\section*{Unzipping limited by chain length in a model PMMA film}

\subsection*{Problem}

A film of poly(methyl methacrylate) (PMMA) of thickness $h_0=100\,\mathrm{nm}$ is irradiated at $T_0=400\,\mathrm{K}$. The repeat unit and the monomer, $\mathrm{C_5H_8O_2}$, have the mass $m_1=100.12\,\mathrm{amu}$. The film is represented by a model with an assumed density $\rho=1.2\,\mathrm{g\,cm^{-3}}$ and an assumed number-mean chain length of $N=1000$ repeat units. Every numerical result below belongs to this model, which has the following premises.

\begin{enumerate}
\item The chains are linear. The number fraction of chains with $n$ units is the most probable distribution,
\begin{equation}\label{eq:P}
P(n)=(1-p)\,p^{\,n-1},\qquad p=1-\frac1N,\qquad n=1,2,\dots
\end{equation}
\item Irradiation turns one end of a chain into an active end, with a probability that does not depend on $n$. The activation itself releases no monomer.
\item An active end either releases one monomer and stays active (a step), with the first-order rate constant $k_d$, or loses its activity (a stop), with the first-order rate constant $k_s$. Neither constant depends on $n$ or on the steps already made. The assumed values at $T_0$ are $k_d=4000\,\mathrm{s^{-1}}$ and $k_s=10\,\mathrm{s^{-1}}$.
\item A chain of $n$ units allows $n$ steps. Its last unit is released under the same rule as the others, and the activity disappears with that unit. A chain whose end stops remains in the film as a shorter chain. Activity does not pass from one chain to another, and chains do not join.
\item Released monomer leaves the film without adding to a chain again. The film keeps its area and its density, and each unzipping is followed to its end.
\item Both rate constants obey the Arrhenius law with constant prefactors. The assumed activation energies are $E_d=0.8\,\mathrm{eV}$ for a step and $E_s=0.2\,\mathrm{eV}$ for a stop.
\end{enumerate}

In parts (a) to (d), one active end starts on each chain.

\begin{enumerate}
\item[(a)] Find the probability $1/Z$ of a stop before a step, and the mean number of monomers released per chain at $T_0$. Compare this number with $NZ/(N+Z)$.
\item[(b)] Find the monomer released per unit area and the thickness lost.
\item[(c)] Find the fraction of chains that vanish and the length distribution of those that remain.
\item[(d)] Find the release from identical fresh films at $T_1=440\,\mathrm{K}$ and $T_2=480\,\mathrm{K}$, its apparent activation energy, and the temperature at which half of the film is lost.
\item[(e)] Find the mean release per active end at $T_0$ after either of two changes: all chains have the same length $N$; or the distribution is that of premise 1, but the active end is made by breaking a randomly chosen bond between two repeat units.
\item[(f)] Return to premises 1 to 6, and let the activations arrive at random as the absorbed dose $D$ (energy per unit mass, uniform in the film) accumulates. As long as a chain exists, it is activated according to a Poisson process, on average once per assumed dose $D_1=100\,\mathrm{kJ\,kg^{-1}}$, whatever its length, history and temperature. Each unzipping ends before the next activation. Find the dose that halves the thickness and the monomer yield per absorbed energy.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) At premise 3: where $Z$ comes from.}
Two independent first-order processes compete for the active end. The probability that neither has occurred after a time $t$ is $e^{-(k_d+k_s)t}$, and the probability of a stop in the following interval $dt$ is $k_s\,dt$. The next event is therefore a stop with probability
\begin{equation}\label{eq:Z}
\frac1Z=\int_0^\infty k_s\,e^{-(k_d+k_s)t}\,dt=\frac{k_s}{k_d+k_s},
\end{equation}
and a step with probability $q=1-1/Z$. After a step the end faces the same two rate constants, so the same probabilities hold before each step. The units of the rate constants cancel:
\begin{equation}
Z=1+\frac{k_d}{k_s}=1+\frac{4000\,\mathrm{s^{-1}}}{10\,\mathrm{s^{-1}}}=401.
\end{equation}

\paragraph{At Eq.~\eqref{eq:Z}: $Z$ counts one event more than the monomers.}
Let $K$ be the number of steps that the end would make on an endless chain. It makes at least $k$ steps if its first $k$ events are all steps, so $\Pr(K\ge k)=q^k$. A non-negative integer $X$ equals the number of integers $k\ge1$ that satisfy $k\le X$. Taking the mean of this count gives the tail-sum rule
\begin{equation}\label{eq:tail}
\langle X\rangle=\sum_{k=1}^{\infty}\Pr(X\ge k).
\end{equation}
Applied to $K$, it defines the zip length $L$, the mean release from an endless chain:
\begin{equation}\label{eq:L}
L=\langle K\rangle=\frac{q}{1-q}=Z-1=\frac{k_d}{k_s}=400.
\end{equation}
Thus $Z$ is the mean number of events on an endless chain, made up of $L$ steps and the final stop.

\paragraph{At premise 1: the far end of the chain acts as a second stop.}
Summing Eq.~\eqref{eq:P} from $n=k$ upward gives
\begin{equation}\label{eq:Ptail}
\Pr(n\ge k)=p^{\,k-1},
\end{equation}
and Eq.~\eqref{eq:tail} returns the mean $1/(1-p)=N$. Among the chains that have at least $k$ units, the fraction $p^k/p^{k-1}=p$ has a further unit, whatever the value of $k$. An end that has just released a monomer therefore finds its chain used up with the constant probability $1/N$. The exponent in Eq.~\eqref{eq:Ptail} is $k-1$, while that in $\Pr(K\ge k)$ is $k$, because the first unit is certain to exist but is not certain to be released.

\paragraph{At the main step: the tails multiply.}
The number of monomers released from one chain is the smaller of two numbers, $M=\min(n,K)$. It reaches $k$ when both $n$ and $K$ reach $k$. By premises 2 and 3 these two variables are independent, so
\begin{equation}\label{eq:Mtail}
\Pr(M\ge k)=p^{\,k-1}q^{\,k}.
\end{equation}
The tail sum is a geometric series with first term $q$ and ratio $pq<1$. With $1-pq=1/N+1/Z-1/(NZ)$, the mean release $\bar M=\langle M\rangle$ is
\begin{equation}\label{eq:main}
\bar M=\frac{q}{1-pq}=\frac{1-\dfrac1Z}{\dfrac1N+\dfrac1Z-\dfrac1{NZ}}.
\end{equation}
The denominator is the probability that a step just made is the last one: either the chain is used up, with probability $1/N$, or it continues and the end stops, with probability $(1-1/N)/Z$. The numerator is the probability that the first step is made. Equation~\eqref{eq:main} holds under premises 1 to 5 for any $N\ge1$ and $Z>1$.

\paragraph{At Eq.~\eqref{eq:main}: the reciprocals add.}
Multiplying numerator and denominator by $NZ$ and using $L=Z-1$ gives
\begin{equation}\label{eq:harm}
\bar M=\frac{N(Z-1)}{N+Z-1}=\frac{NL}{N+L},\qquad
\frac1{\bar M}=\frac1N+\frac1L .
\end{equation}
The release is therefore less than the smaller of $N$ and $L$, and at least half of it. It tends to $L$ as $N/L\to\infty$ and to $N$ as $L/N\to\infty$; in the second limit the chain length alone sets the release. For the film at $T_0$,
\begin{equation}
\bar M=\frac{1000\times 400}{1000+400}=285.7
\end{equation}
monomers per chain.

\paragraph{At the long-chain form: what is dropped.}
For long $N$ and $Z$, omitting $1/Z$ in the numerator of Eq.~\eqref{eq:main} and $1/(NZ)$ in its denominator gives
\begin{equation}\label{eq:long}
\bar M\approx\bar M_\infty=\frac{NZ}{N+Z}=286.2.
\end{equation}
Subtracting Eq.~\eqref{eq:harm} over a common denominator gives the absolute and the relative error:
\begin{equation}\label{eq:err}
\bar M_\infty-\bar M=\frac{N^2}{(N+Z)(N+Z-1)},\qquad
\frac{\bar M_\infty-\bar M}{\bar M}=\frac{N}{(N+Z)(Z-1)} .
\end{equation}
For $Z>1$ both factors in the first denominator exceed $N$, so the long-chain form is too high by less than one monomer per chain. The relative error is below $1/(Z-1)$, so a large $Z$ suffices to make it small, whatever $N$ is. Here the excess is $0.510$ monomer per chain, or $0.178\,\%$.

\paragraph{At premises 3 and 4: other ways of counting.}
If the stop is allowed after each step instead of before it, the first monomer is certain. Equation~\eqref{eq:Mtail} then becomes $(pq)^{k-1}$, and the mean becomes $NZ/(N+Z-1)=286.4$, which exceeds $\bar M$ by $N/(N+Z-1)$. If instead the order of events is kept, but a remainder of one unit is counted as monomer, the release grows by one whenever the end makes $n-1$ steps and then stops. This adds
\begin{equation}
\sum_{n=1}^\infty P(n)\,q^{\,n-1}(1-q)=\frac{(1-p)(1-q)}{1-pq}=\frac{1}{N+Z-1}
\end{equation}
to the mean. Either change adds less than one monomer per chain, so both lead to Eq.~\eqref{eq:long} for long $N$ and $Z$. The rest of the solution keeps premises 3 and 4 as stated.

\paragraph{(b) From one chain to the film.}
The number density of repeat units is
\begin{equation}
c_1=\frac{\rho}{m_1}=\frac{1.2\,\mathrm{g\,cm^{-3}}}{100.12\,\mathrm{amu}}=7.22\,\mathrm{nm^{-3}} .
\end{equation}
The number mean $N$ is the number of units divided by the number of chains, so the number of chains per unit area is
\begin{equation}
\sigma=\frac{c_1h_0}{N}=\frac{7.22\,\mathrm{nm^{-3}}\times 100\,\mathrm{nm}}{1000}=0.722\,\mathrm{nm^{-2}} .
\end{equation}
With one active end on each chain, the film releases $\sigma\bar M=206\,\mathrm{nm^{-2}}$ monomers, which carry away the mass $\sigma\bar Mm_1=34.3\,\mathrm{mg\,m^{-2}}$. The fraction of the mass lost is the mean release divided by the mean length:
\begin{equation}\label{eq:f}
f=\frac{\bar M}{N}=\frac{(1-p)\,q}{1-pq}=\frac{L}{N+L}=0.286.
\end{equation}
At constant area and density the thickness falls by the same fraction:
\begin{equation}
\Delta h=f\,h_0=0.286\times 100\,\mathrm{nm}=28.6\,\mathrm{nm}.
\end{equation}

\paragraph{At Eq.~\eqref{eq:f}: longer chains release more each, but the film loses less.}
Logarithmic differentiation of Eq.~\eqref{eq:harm} gives
\begin{equation}\label{eq:sens}
\frac{\partial\ln\bar M}{\partial\ln N}=f,\qquad
\frac{\partial\ln\bar M}{\partial\ln L}=1-f .
\end{equation}
The fraction $f$ thus measures how strongly the chain length limits the release. Doubling $N$ at fixed $L$ raises the release to $333.3$ monomers per chain. It also halves the number of chains, and with it the number of active ends, so the thickness loss falls to $16.7\,\mathrm{nm}$. Doubling $L$ at fixed $N$ leaves the number of active ends unchanged and raises the release to $444.4$ monomers per chain.

\paragraph{(c) The fraction of chains lost equals the fraction of mass lost.}
A chain of $n$ units vanishes if its end makes $n$ steps in succession, which has probability $q^n$. Averaging over Eq.~\eqref{eq:P} gives
\begin{equation}\label{eq:gone}
\sum_{n=1}^\infty P(n)\,q^{\,n}=\frac{(1-p)\,q}{1-pq}=f .
\end{equation}
At $T_0$, therefore, $28.6\,\%$ of the active ends run out of chain and the other $71.4\,\%$ stop. The number of chains per unit area falls to $(1-f)\sigma=0.516\,\mathrm{nm^{-2}}$.

\paragraph{At Eq.~\eqref{eq:gone}: the remaining chains keep the distribution.}
A remainder of $\ell\ge1$ units comes from a chain of $k+\ell$ units whose end makes $k\ge0$ steps and then stops. Equation~\eqref{eq:P} gives $P(k+\ell)=p^kP(\ell)$, so the probability of this remainder is
\begin{equation}\label{eq:rest}
\sum_{k=0}^\infty P(k+\ell)\,q^{\,k}(1-q)=\frac{1-q}{1-pq}\,P(\ell)=(1-f)\,P(\ell).
\end{equation}
Dividing by the survival probability $1-f$ leaves $P(\ell)$. The remaining chains have the most probable distribution with the original mean of $1000$ units, and the loss of mass appears entirely as a fall in the number of chains.

\paragraph{At Eq.~\eqref{eq:rest}: how chains can shorten while their mean length stays fixed.}
The chains that vanish are weighted toward short lengths. By Eq.~\eqref{eq:gone} their initial lengths are distributed in proportion to $(pq)^{n-1}$, with the mean $1/(1-pq)=286.4$ units. A chain survives after $k$ steps with probability $p^kq^k(1-q)$, so the survivors have released $pq/(1-pq)=285.4$ units on average. They began with a mean length of $1285.4$ units, and their shortening cancels the selection in favour of long chains. The two groups together reproduce Eq.~\eqref{eq:main}:
\begin{equation}
f\,\frac{1}{1-pq}+(1-f)\,\frac{pq}{1-pq}=\frac{q}{1-pq}=\bar M .
\end{equation}

\paragraph{(d) At premise 6: temperature enters through the ratio of the rate constants.}
The fresh films have the same $N$, so the temperature dependence of Eq.~\eqref{eq:harm} lies in $L=k_d/k_s$. With the Boltzmann constant $k_B$ and $\Delta E=E_d-E_s=0.60\,\mathrm{eV}$,
\begin{equation}\label{eq:LT}
L(T)=L(T_0)\exp\left[\frac{\Delta E}{k_B}\left(\frac1{T_0}-\frac1T\right)\right].
\end{equation}
Define the apparent activation energy as the negative slope of $\ln\bar M$ against $1/(k_BT)$. The chain rule and Eq.~\eqref{eq:sens} give
\begin{equation}\label{eq:Eapp}
E_{\mathrm{app}}=-\frac{d\ln\bar M}{d\,[1/(k_BT)]}=(1-f)\,\Delta E=\frac{N}{N+L}\,\Delta E .
\end{equation}
Equations~\eqref{eq:LT}, \eqref{eq:harm}, \eqref{eq:f} and \eqref{eq:Eapp} yield the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $L$ & $\bar M$ & $\Delta h$ (nm) & $E_{\mathrm{app}}$ (meV)\\
\hline
400 & 400 & 286 & 28.6 & 429\\
440 & 1947 & 661 & 66.1 & 204\\
480 & 7278 & 879 & 87.9 & 72\\
\hline
\end{tabular}
\end{center}

From $T_0$ to $T_2$ the zip length grows by a factor of $18.2$, while the release grows by a factor of $3.08$. The Arrhenius plot of the release flattens as the temperature rises, although $E_d$ and $E_s$ are constant, because a growing share of the active ends runs out of chain.

\paragraph{At Eq.~\eqref{eq:Eapp}: where the chain length takes over.}
Half of the film is lost when $L=N$. At this point $\bar M=N/2$, the two sensitivities in Eq.~\eqref{eq:sens} are equal, and $E_{\mathrm{app}}=\Delta E/2$. Solving Eq.~\eqref{eq:LT} for the temperature, with $k_BT_0=34.5\,\mathrm{meV}$, gives
\begin{equation}
T_{1/2}=\frac{T_0}{1-\dfrac{k_BT_0}{\Delta E}\ln\dfrac{N}{L(T_0)}}
=\frac{400\,\mathrm{K}}{1-\dfrac{34.5\,\mathrm{meV}}{600\,\mathrm{meV}}\ln 2.50}
=422\,\mathrm{K}.
\end{equation}
Above this temperature the release responds more strongly to a relative change of $N$ than to an equal relative change of $L$.

Temperature is varied in the figure, which shows the mean release $\bar M$ and the zip length $L$ on a logarithmic scale for fixed $N=1000$, $L(T_0)=400$ and $\Delta E=0.60\,\mathrm{eV}$. At low temperature most active ends stop before the chain is used up, and $\bar M$ follows $L$. At $T_{1/2}=422\,\mathrm{K}$ the zip length crosses $N$, and beyond this point it keeps growing while the release levels off toward $N$.

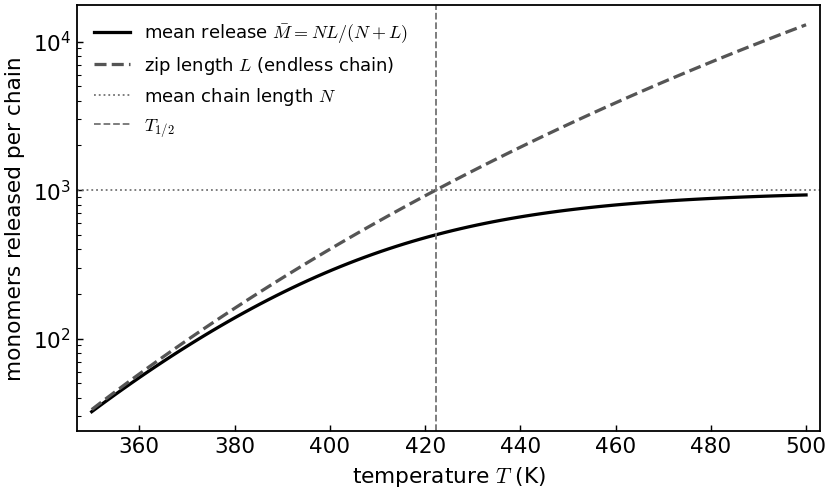

\paragraph{(e) At premise 1: the mean length alone does not fix the release.}
For a chain of given length $n$, the tail $\Pr(M\ge k)$ is $q^k$ for $k\le n$ and zero beyond. Equation~\eqref{eq:tail} then gives the mean release
\begin{equation}\label{eq:g}
g(n)=\sum_{k=1}^{n}q^{\,k}=L\,(1-q^{\,n}).
\end{equation}
Averaging this over $P(n)$ with Eq.~\eqref{eq:gone} gives $L(1-f)$, which is Eq.~\eqref{eq:harm} again. As a function of real $n$, $g$ has the second derivative $-Lq^n(\ln q)^2<0$. By Jensen's inequality $\langle g(n)\rangle\le g(N)$, so chains of uniform length release more than any other distribution with the same mean. For the present data $g(N)=367.1$ monomers per chain, which is $28.5\,\%$ above $\bar M$. The uniform film loses $36.7\,\%$ of its mass, while the fraction of its chains that vanish is $q^N=8.23\,\%$. The equality of the two fractions in part (c) therefore depends on the distribution.

\paragraph{At premise 2: a break inside the chain gives the same mean.}
Consider a single break, with all bonds between repeat units in the film equally likely to be hit. Suppose that the break releases no monomer, and that one of the two new ends, chosen without regard to length, is active and obeys premises 3 and 4. Give each chain an arbitrary direction. A chain of $\ell+\ell'$ units has one bond with $\ell$ units before it and $\ell'$ units after it, and the mean number of bonds per chain is $N-1=p/(1-p)$. The joint distribution of the fragment lengths is therefore
\begin{equation}\label{eq:break}
\frac{P(\ell+\ell')}{N-1}=(1-p)^2\,p^{\,\ell+\ell'-2}=P(\ell)\,P(\ell'),\qquad \ell,\ell'\ge1 .
\end{equation}
The fragments are independent, and each has the most probable distribution with mean $N$. The chain that is hit has the mean length $2N=2000$ units, because a chain is chosen in proportion to its number of bonds. The active end thus starts on a fragment that satisfies premise 1, and Eq.~\eqref{eq:main} gives the same $285.7$ monomers per active end.

\paragraph{(f) At Eq.~\eqref{eq:rest}: the result can be applied repeatedly.}
A chain that survives one unzipping again has the length distribution $P$, so it survives the next with the same probability $1-f$. By induction, it survives $j$ activations with probability $(1-f)^j$ and then still has the mean length $N$. With a vanished chain counted as zero, the mean remaining mass per initial chain is therefore $(1-f)^j$ times the mean initial mass $Nm_1$. The Poisson process offers each chain $j$ activations with probability $e^{-x}x^j/j!$, where $x=D/D_1$, and those offered after the chain has vanished have no effect. Averaging over $j$ gives
\begin{equation}\label{eq:dose}
\frac{h(D)}{h_0}=\sum_{j=0}^\infty e^{-x}\frac{x^j}{j!}(1-f)^j=\exp\left(-\frac{fD}{D_1}\right).
\end{equation}
At $D=D_1$ and $T_0$ the loss is $h_0(1-e^{-f})=24.9\,\mathrm{nm}$, less than the $28.6\,\mathrm{nm}$ of part (b). One activation per chain on average removes less than one activation on each chain, since some chains are missed and some of the activations are offered to chains that have already vanished.

\paragraph{At Eq.~\eqref{eq:dose}: the chain length bounds the gain from heating.}
The thickness is halved at the dose
\begin{equation}
D_{1/2}=\frac{D_1\ln2}{f}=D_1\left(1+\frac NL\right)\ln2 .
\end{equation}
This dose is $243\,\mathrm{kJ\,kg^{-1}}$ at $T_0$ and $78.8\,\mathrm{kJ\,kg^{-1}}$ at $T_2$. Since $f<1$, it exceeds $D_1\ln2=69.3\,\mathrm{kJ\,kg^{-1}}$ at every temperature.

A unit mass of the remaining film contains $1/(Nm_1)$ chains. In a dose increment $dD$ it absorbs the energy $dD$, each of its chains receives $dD/D_1$ activations on average, and each activation releases $\bar M$ monomers on average. With $m_1D_1=0.104\,\mathrm{eV}$, the monomer yield per absorbed energy at $T_0$ is
\begin{equation}
Y=\frac{\bar M}{Nm_1D_1}=\frac{f}{m_1D_1}=\frac{0.286}{0.104\,\mathrm{eV}}=2.75\,\mathrm{eV^{-1}} .
\end{equation}
The yield does not change with dose, because the length distribution does not change. It rises to $8.47\,\mathrm{eV^{-1}}$ at $T_2$ and stays below $1/(m_1D_1)=9.64\,\mathrm{eV^{-1}}$, the value at which every activation would release a whole chain.